# Ripple of a clock-gated charge pump: limits and scaling

## Model

A pump feeds a word-line capacitance $C_L$ with a continuous current $I_p$ while its clock runs, and is disconnected otherwise. The load draws a constant $I_L$, with $0<I_L<I_p$. With $u$ the output voltage minus its target, a comparator commands "stop" at $u=V_h/2$ and "start" at $u=-V_h/2$. Each command acts after a pure delay $t_d$.

## One cycle

The voltage rises at $(I_p-I_L)/C_L$ and falls at $I_L/C_L$, passing each threshold for a time $t_d$. With $D=I_L/I_p$ and $V_d=I_pt_d/C_L$,

$$u_{\max}=\frac{V_h}{2}+(1-D)V_d,\qquad u_{\min}=-\frac{V_h}{2}-DV_d.$$

The load cancels in the peak-to-peak ripple:

$$\Delta V=V_h+\frac{I_pt_d}{C_L}.$$

The rise lasts $C_L\Delta V/(I_p-I_L)$ and the fall $C_L\Delta V/I_L$. Their sum is the period

$$T=\frac{C_L\Delta V}{I_pD(1-D)},$$

of which the pump runs the fraction $D$. The triangular wave has the mean $\bar u=(1-2D)V_d/2$.

## Dimensional analysis and regimes

Five parameters in three dimensions (current, voltage, time) leave two groups, $D$ and $x=V_d/V_h$:

$$\frac{\Delta V}{V_h}=1+x,\qquad \frac{t_d}{T}=D(1-D)\frac{x}{1+x}.$$

Small $x$ means small $I_p$ or $t_d$, or large $C_L$ or $V_h$. Geometric series give the leading corrections:

| Regime | Ripple | Timing |
|---|---|---|
| $x\ll1$ | $V_h(1+x)$ | $\frac1T=\frac{I_pD(1-D)}{C_LV_h}(1-x+\dots)$ |
| $x\gg1$ | $V_d(1+1/x)$ | $\frac1T=\frac{D(1-D)}{t_d}(1-1/x+\dots)$ |
| $D\ll1$ | $V_h+V_d$ | $T=\frac{C_L\Delta V}{I_L}(1+D+\dots)$ |
| $1-D\ll1$ | $V_h+V_d$ | $T=\frac{C_L\Delta V}{I_p-I_L}[1+(1-D)+\dots]$ |

Hysteresis and delay contribute equally at $x=1$. Rise and fall last equally long at $D=1/2$, where the period takes its minimum over load, $4C_L\Delta V/I_p$.

## Finite pump resistance

Now let the running pump deliver $I_p-u/R_p$, which adds the group $\epsilon=t_d/(R_pC_L)$. The output relaxes with time constant $R_pC_L$ towards $u_\infty=R_p(I_p-I_L)$, and cycling requires $u_\infty>V_h/2$. The undershoot is unchanged, so

$$\Delta V_R=V_h+DV_d+\left(u_\infty-\frac{V_h}{2}\right)(1-e^{-\epsilon}).$$

For $\epsilon\ll1$, inserting $u_\infty=(1-D)V_d/\epsilon$ and expanding gives

$$\Delta V_R=\Delta V-\frac{\epsilon}{2}\left[V_h+(1-D)V_d\right]+O(\epsilon^2),$$

so the ripple becomes load dependent. For $\epsilon\gg1$ the peak saturates at $u_\infty$, and the ripple falls short of $u_\infty+V_h/2+DV_d$ by $(u_\infty-V_h/2)e^{-\epsilon}$. The crossover is at $\epsilon\sim1$.

## Read supply for four-bit cells

The ripple must stay below $V_b$ = 10 mV. Our model supply has the assumed values $I_p$ = 0.1 mA, $I_L$ = 0.025 mA, $C_L$ = 1 nF, $V_h$ = 4 mV and $t_d$ = 50 ns.

With constant pump current, $x$ = 1.25 and $D$ = 0.25. The ripple of 9 mV meets the budget, and the period is 480 ns. The crossover $x=1$ lies at $C_L$ = 1.25 nF. An assumed $R_p$ = 20 kΩ gives $\epsilon$ = 0.0025 and lowers the ripple by 0.0097 mV.

At constant pump current the budget requires $V_h<V_b$ and

$$C_L>\frac{I_pt_d}{V_b-V_h},$$

here 0.833 nF. At the assumed capacitance, the delay must instead stay below 60 ns.

The mean level moves with load, $d\bar u/dI_L=-t_d/C_L$. Over all constant loads $0<D<1$, the waveforms therefore span $V_h+2V_d$ = 14 mV, which exceeds $V_b$. Fitting this whole window into the budget doubles the minimum capacitance, to 1.67 nF.

Compared with the ripple $V_h+V_d$ at one load, the window $V_h+2V_d$ over all loads lies twice as far above $V_h$ at every capacitance. The plot shows both against $C_L$ for a constant pump current $I_p$ = 0.1 mA, with $V_h$ = 4 mV and $t_d$ = 50 ns. Between their crossings of the budget, at 0.833 nF and 1.67 nF, the ripple stays below $V_b$ but the window does not, and the assumed 1 nF lies in this range.

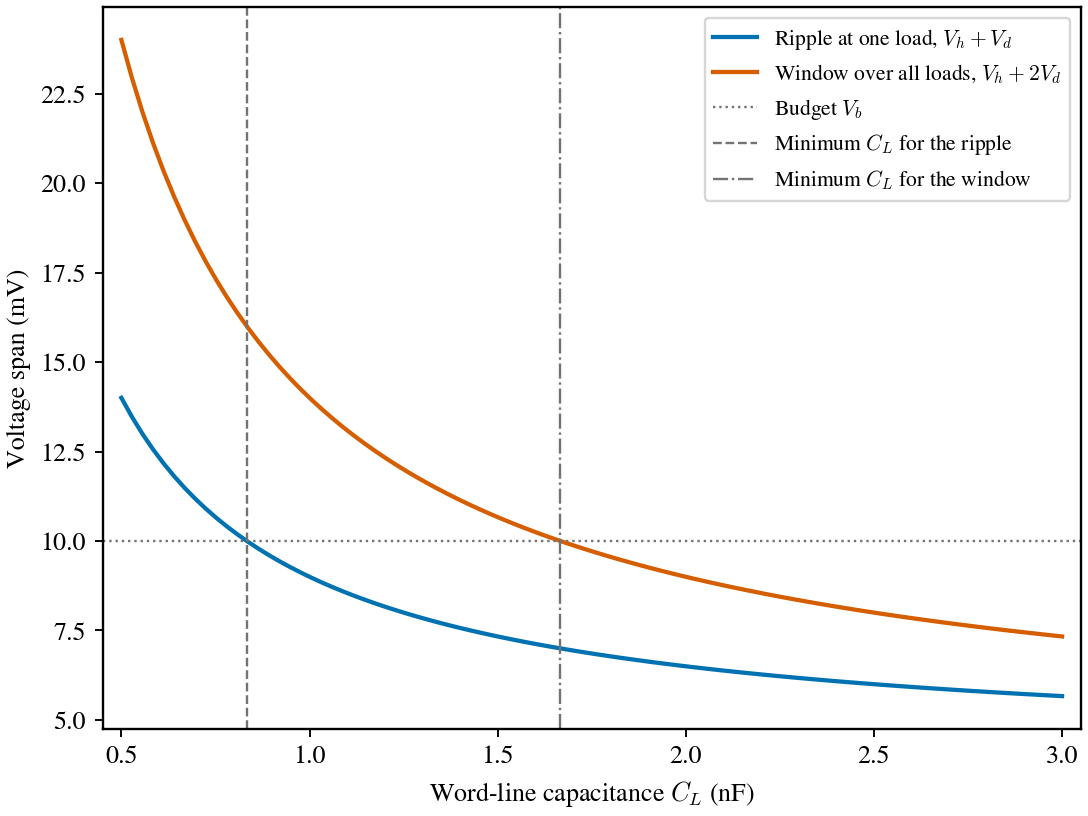

